\textbf{Student.} A network model has nodes where electrons either cross a saddle of the potential or turn back. I want the transmission of one node in a magnetic field $B$ normal to the layer. What do we assume?

\textbf{Lecturer.} One electron of charge $-e$ and effective mass $m$ moves in the $xy$ plane. Spin is left out, electrons do not interact, and the potential is a quadratic saddle that blocks along $x$ and confines along $y$:
\begin{equation}
V(x,y)=V_0-\frac12 m\omega_x^2x^2+\frac12 m\omega_y^2y^2,\qquad \omega_x,\omega_y>0 .
\end{equation}
Let $\omega_c=eB/m\ge 0$. The vector potential $(-By,0,0)$ has curl $B$ along $z$, so the kinetic momentum along $x$ is $p_x-m\omega_c y$ and
\begin{equation}
H=V_0+\frac{(p_x-m\omega_c y)^2}{2m}+\frac{p_y^2}{2m}+\frac12 m\omega_y^2y^2-\frac12 m\omega_x^2x^2 .
\label{eq:H}
\end{equation}

\textbf{Student.} The term $p_xy$ couples the two directions. Without the field I could separate $x$ from $y$. Now I can't.

\textbf{Lecturer.} Not in those variables. Define
\begin{equation}
P_1=p_x-m\omega_c y,\quad P_2=-m\omega_y y,\quad Q_1=x,\quad Q_2=\frac{p_y}{m\omega_y}-\frac{\omega_c}{\omega_y}x .
\label{eq:new}
\end{equation}

\textbf{Student.} You call $-m\omega_y y$ a momentum. Is that allowed?

\textbf{Lecturer.} The commutators decide. $Q_1$ and $Q_2$ commute, since they contain $x$ and $p_y$. $P_1$ and $P_2$ commute, since they contain $p_x$ and $y$. Next, $[Q_1,P_1]=i\hbar$ and $[Q_1,P_2]=0$. With $[p_y,y]=-i\hbar$ we get $[Q_2,P_2]=-[p_y,y]=i\hbar$. The remaining one is
\begin{equation}
[Q_2,P_1]=-\frac{\omega_c}{\omega_y}[p_y,y]-\frac{\omega_c}{\omega_y}[x,p_x]
=\frac{\omega_c}{\omega_y}(i\hbar-i\hbar)=0 .
\end{equation}
So these are two canonical pairs, and states may be written as functions of $Q_1$ and $Q_2$.

\textbf{Student.} And the Hamiltonian?

\textbf{Lecturer.} The term $m\omega_y^2y^2/2$ equals $P_2^2/2m$. From (\ref{eq:new}), $p_y=m(\omega_yQ_2+\omega_cQ_1)$. Therefore
\begin{equation}
H=V_0+\frac{P_1^2+P_2^2}{2m}+\frac m2\left[(\omega_c^2-\omega_x^2)Q_1^2+2\omega_c\omega_yQ_1Q_2+\omega_y^2Q_2^2\right].
\end{equation}
The kinetic part is unchanged by a rotation in the $Q_1Q_2$ plane. We therefore rotate to the eigenvectors of
\begin{equation}
M=\left(\begin{array}{cc}\omega_c^2-\omega_x^2&\omega_c\omega_y\\ \omega_c\omega_y&\omega_y^2\end{array}\right).
\end{equation}
Its trace is $W=\omega_c^2+\omega_y^2-\omega_x^2$ and its determinant is $-\omega_x^2\omega_y^2$. With
\begin{equation}
D=\sqrt{W^2+4\omega_x^2\omega_y^2}
\end{equation}
the eigenvalues are $(W\pm D)/2$. The determinant is negative, so one eigenvalue is positive and one negative. Call them $\omega^2$ and $-\gamma^2$:
\begin{equation}
\omega=\sqrt{\frac{D+W}{2}},\qquad \gamma=\sqrt{\frac{D-W}{2}},\qquad \omega\gamma=\omega_x\omega_y .
\label{eq:freq}
\end{equation}

\textbf{Student.} Which direction belongs to which?

\textbf{Lecturer.} The second row of $M$ applied to an eigenvector $(a,b)$ with eigenvalue $-\gamma^2$ gives $\omega_c\omega_y a+(\omega_y^2+\gamma^2)b=0$. Hence
\begin{equation}
X=Q_1\cos\theta-Q_2\sin\theta,\quad S=Q_1\sin\theta+Q_2\cos\theta,\quad
\tan\theta=\frac{\omega_c\omega_y}{\omega_y^2+\gamma^2},
\end{equation}
with $0\le\theta<\pi/2$. The momenta $P_X$ and $P_S$ follow from $P_1$ and $P_2$ by the same rotation, which preserves the commutators. Then
\begin{equation}
H=V_0+\left(\frac{P_S^2}{2m}+\frac{m\omega^2S^2}{2}\right)+\left(\frac{P_X^2}{2m}-\frac{m\gamma^2X^2}{2}\right).
\label{eq:sep}
\end{equation}
The first bracket is a harmonic oscillator with levels $E_2(n+\frac12)$, $n=0,1,2,\dots$, and
\begin{equation}
E_2=\hbar\omega=\frac{\hbar}{\sqrt2}\sqrt{D+W} .
\end{equation}
The two brackets commute, so $n$ is conserved and the node does not mix modes.

\textbf{Student.} Fine, but now you will compute a transmission in $X$, which mixes $x$ with $p_y$. I asked about going from left to right in $x$.

\textbf{Lecturer.} Then we follow $x$ itself. Let $\ell=\sqrt{\hbar/(m\gamma)}$, $\xi=X/\ell$ and $p=\ell P_X/\hbar$, so $[\xi,p]=i$. The second bracket of (\ref{eq:sep}) becomes
\begin{equation}
H_X=E_1(p^2-\xi^2),\qquad E_1=\frac{\hbar\gamma}{2}=\frac{\hbar}{2\sqrt2}\sqrt{D-W} .
\end{equation}
Introduce
\begin{equation}
u=\frac{p+\xi}{\sqrt2},\qquad v=\frac{p-\xi}{\sqrt2},\qquad [u,v]=i,\qquad p^2-\xi^2=uv+vu .
\end{equation}
From $[uv+vu,u]=-2iu$ and $[uv+vu,v]=2iv$, the Heisenberg equations are $\dot u=\gamma u$ and $\dot v=-\gamma v$. Since $\xi=(u-v)/\sqrt2$,
\begin{equation}
x(t)=\frac{\ell\cos\theta}{\sqrt2}\left(u\,e^{\gamma t}-v\,e^{-\gamma t}\right)+S(t)\sin\theta .
\end{equation}
In mode $n$ the distribution of $S$ is that of an oscillator eigenstate, which has a finite width and does not change in time. The growing exponentials therefore win. Because $\cos\theta>0$, the electron ends at $x\to+\infty$ if $u>0$ and at $x\to-\infty$ if $u<0$. For $t\to-\infty$ it came from $x\to-\infty$ if $v>0$ and from $x\to+\infty$ if $v<0$.

\textbf{Student.} So the two signs of $v$ are the incoming links and the two signs of $u$ are the outgoing links?

\textbf{Lecturer.} Yes, for each $n$. The transmission from the left is the probability of $u>0$ in a state that contains only $v>0$. It remains to resolve it in energy. Write
\begin{equation}
E=V_0+E_2\left(n+\frac12\right)+E_1\varepsilon ,
\end{equation}
so that $(uv+vu)\psi=\varepsilon\psi$. In the $v$ representation $u=i\,d/dv$, and the equation reads $i(2v\varphi'+\varphi)=\varepsilon\varphi$. Its solution on $v>0$ is $\varphi_\varepsilon=v^{-1/2-i\varepsilon/2}/\sqrt{4\pi}$. In the $u$ representation $v=-i\,d/du$, and the same steps give $\psi_\varepsilon=|u|^{-1/2+i\varepsilon/2}/\sqrt{4\pi}$ on either half line.

\textbf{Student.} Where does $\sqrt{4\pi}$ come from? These functions can't be normalised.

\textbf{Lecturer.} A packet can. Take $\varphi(v)=\int d\varepsilon\,g(\varepsilon)\varphi_\varepsilon(v)$ with a smooth $g$ that vanishes outside a finite interval. Setting $v=e^z$ turns it into a Fourier integral with kernel $e^{-i\varepsilon z/2}$, and Parseval's theorem gives
\begin{equation}
\int_0^\infty|\varphi|^2dv=\frac1{4\pi}\int_{-\infty}^{\infty}dz\left|\int d\varepsilon\,g(\varepsilon)e^{-i\varepsilon z/2}\right|^2=\int|g|^2d\varepsilon .
\end{equation}
The same holds for packets of $\psi_\varepsilon$ on each half line of $u$.

\textbf{Student.} Then you need to pass from $v$ to $u$.

\textbf{Lecturer.} Since $[u,v]=i$, that is the Fourier transform with kernel $e^{iuv}/\sqrt{2\pi}$. Put $a=\frac12-\frac{i\varepsilon}{2}$. We need
\begin{equation}
\int_0^\infty v^{a-1}e^{-(\eta-iu)v}\,dv=\Gamma(a)\,(\eta-iu)^{-a},\qquad \eta>0,
\label{eq:mellin}
\end{equation}
which is Euler's integral for $\mathrm{Re}\,a>0$, with the principal branch of the power.

\textbf{Student.} You slipped in $\eta$. The integral without it doesn't converge absolutely.

\textbf{Lecturer.} That is why it is there. For the packet, $e^{-\eta v}\varphi$ tends to $\varphi$ in the mean-square sense as $\eta\to0$. The Fourier transform preserves the norm, so the transforms converge as well. At each $u\ne0$ they also converge pointwise, because $g$ is confined to a finite interval. The two limits agree, and we may set $\eta\to0^+$ in (\ref{eq:mellin}). There $\eta-iu\to|u|e^{-i\pi\sigma/2}$ with $\sigma=\mathrm{sign}\,u$. The component $\varphi_\varepsilon$ thus becomes $\psi_\varepsilon$ on each half line, multiplied by
\begin{equation}
s_\sigma(\varepsilon)=\frac{\Gamma(a)}{\sqrt{2\pi}}\,e^{i\pi\sigma a/2} .
\end{equation}
The probability of $u>0$ is $\int|g|^2|s_+|^2d\varepsilon$, so $|s_+|^2$ is the transmission at $\varepsilon$ and $|s_-|^2$ the reflection.

\textbf{Student.} And the gamma function disappears?

\textbf{Lecturer.} Its modulus is elementary. The reflection formula gives $|\Gamma(a)|^2=\pi/\cosh(\pi\varepsilon/2)$. The exponent $i\pi\sigma a/2$ has real part $\pi\sigma\varepsilon/4$. Hence
\begin{equation}
|s_\sigma|^2=\frac{e^{\pi\sigma\varepsilon/2}}{2\cosh(\pi\varepsilon/2)}=\frac{1}{1+e^{-\pi\sigma\varepsilon}} .
\end{equation}
The two values add up to 1. With $\sigma=+1$ and $\varepsilon$ written out,
\begin{equation}
T_n=\frac{1}{1+\exp\left[-\pi\left(E-V_0-E_2(n+\frac12)\right)/E_1\right]} .
\label{eq:T}
\end{equation}

\textbf{Student.} I'd like a check on that $\pi$. Factors of two hide easily here.

\textbf{Lecturer.} Go deep below the threshold, $\varepsilon=-b$ with large $b>0$. Equation (\ref{eq:T}) then tends to $e^{-\pi b}$. The WKB tunnelling exponent for $p^2=\xi^2-b$ is
\begin{equation}
-2\int_{-\sqrt b}^{\sqrt b}\sqrt{b-\xi^2}\,d\xi=-\pi b ,
\end{equation}
twice the area of a half disc of radius $\sqrt b$. The factors match. For $\omega_c=0$ we also have $D=\omega_x^2+\omega_y^2$, hence $E_1=\hbar\omega_x/2$ and $E_2=\hbar\omega_y$, as direct separation of (\ref{eq:H}) in $x$ and $y$ requires.

\textbf{Student.} Now the node of a network model. The field is strong, so I let $\omega_c\to\infty$ at fixed $\omega_x$ and $\omega_y$.

\textbf{Lecturer.} By (\ref{eq:freq}), $\gamma=\omega_x\omega_y/\omega$. Since $D>W$, we have $\omega^2>W$, which grows without bound, so $\gamma\to0$. From $\omega^2=W+\gamma^2$ it follows that $\omega/\omega_c\to1$, and
\begin{equation}
E_1=\frac{\hbar\omega_x\omega_y}{2\omega}\;\longrightarrow\;\frac{\hbar\omega_x\omega_y}{2\omega_c} .
\label{eq:strong}
\end{equation}

\textbf{Student.} By the same token I replace $E_2$ by $\hbar\omega_c$ and I'm done.

\textbf{Lecturer.} Test that against the scale that matters, which is $E_1$. The threshold would move by $\hbar(\omega-\omega_c)(n+\frac12)$. Use $\omega-\omega_c=(\omega_y^2-\omega_x^2+\gamma^2)/(\omega+\omega_c)$ and divide by $E_1$:
\begin{equation}
\frac{\hbar(\omega-\omega_c)(n+\frac12)}{E_1}\;\longrightarrow\;(2n+1)\,\frac{\omega_y^2-\omega_x^2}{2\omega_x\omega_y} .
\label{eq:shift}
\end{equation}

\textbf{Student.} It doesn't vanish! The shift shrinks, but $E_1$ shrinks just as fast.

\textbf{Lecturer.} It vanishes in the limit if $\omega_x=\omega_y$. Otherwise keep $E_2=\hbar\omega$ in the threshold and use (\ref{eq:strong}) for the width. At a fixed value of $[E-V_0-E_2(n+\frac12)]/E_1$ the transmission then tends to (\ref{eq:T}).

\textbf{Student.} My network code wants a node parameter, not an energy.

\textbf{Lecturer.} Let $A$ and $A'$ be the incoming and reflected amplitudes on the left, and $C$ and $C'$ the outgoing and incoming ones on the right. With the link phases taken out, define the node by
\begin{equation}
\left(\begin{array}{c}A\\A'\end{array}\right)=
\left(\begin{array}{cc}\cosh\vartheta&\sinh\vartheta\\ \sinh\vartheta&\cosh\vartheta\end{array}\right)
\left(\begin{array}{c}C\\C'\end{array}\right),\qquad \vartheta>0 .
\end{equation}
For $C'=0$ the transmission is $|C/A|^2=1/\cosh^2\vartheta$, and reflection over transmission is $\sinh^2\vartheta$. By (\ref{eq:T}) that ratio is $e^{-\pi\varepsilon}$, so
\begin{equation}
\sinh\vartheta=e^{-\pi\varepsilon/2} .
\end{equation}

\textbf{Student.} Let me put in numbers for a model semiconductor layer at $B=$ 5 T. I assume an effective mass of 0.07 electron masses and saddle energies $\hbar\omega_x=$ 1 meV and $\hbar\omega_y=$ 1.5 meV. The electron energy is given as $E-V_0=$ 4.2 meV, and I take $n=0$.

\textbf{Lecturer.} The cyclotron energy is $\hbar\omega_c=$ 8.269 meV. The threshold lies at $E_2/2=$ 4.173 meV above $V_0$. What is the width?

\textbf{Student.} The strong-field form (\ref{eq:strong}) gives $E_1=$ 0.0907 meV, and the full expression gives 0.0899 meV. With the strong-field width I find $\varepsilon=$ 0.296 and $T_0=$ 0.717. The full expression gives 0.719.

\textbf{Lecturer.} And with your earlier shortcut, the threshold at $\hbar\omega_c/2$?

\textbf{Student.} Then $T_0=$ 0.906. For this node, that replacement changes the transmission more than the replacement of $E_1$ does. I keep $E_2/2$, and the node parameter is $\vartheta=$ 0.593.

How far does my shortcut move the transmission step, measured against $E_1$? I plot $T_0$ against $E-V_0$ for the same layer, with $B=$ 5 T, an effective mass of 0.07 electron masses, $\hbar\omega_x=$ 1 meV and $\hbar\omega_y=$ 1.5 meV held fixed. The strong-field width alone leaves the curve almost on the full result, while the threshold at $\hbar\omega_c/2$ moves the step down in energy by 0.039 meV, which is 0.43 times $E_1$.

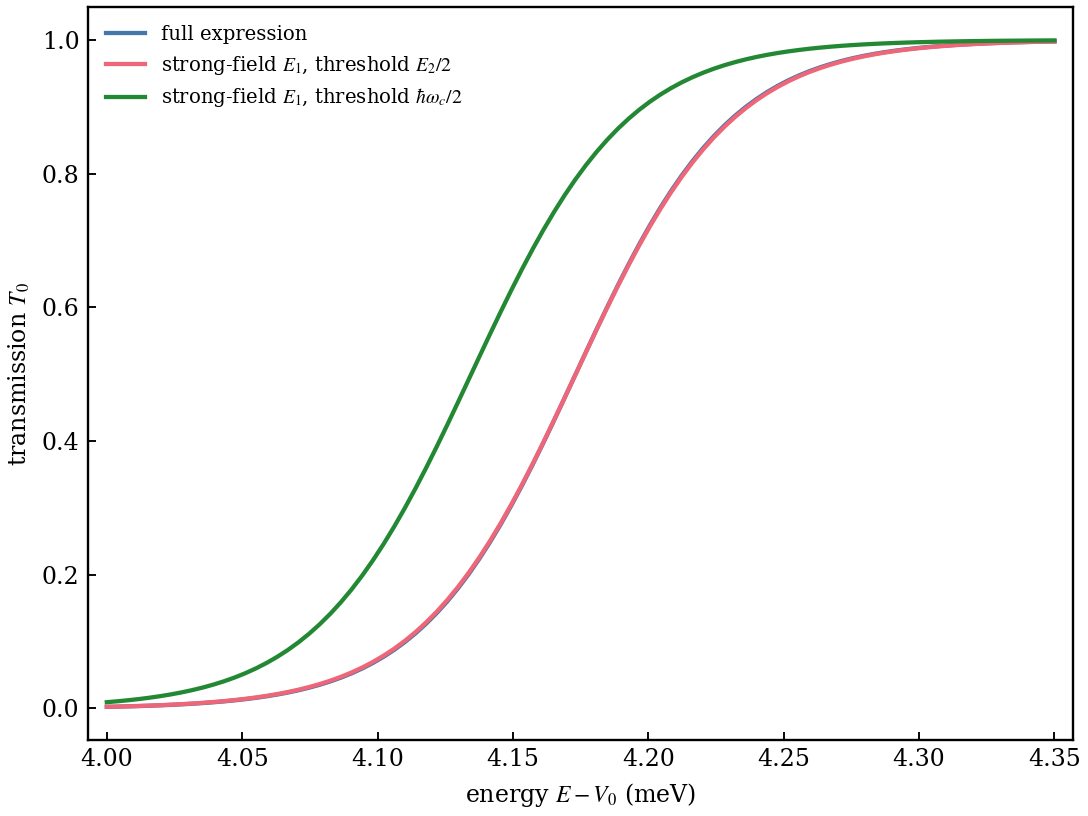

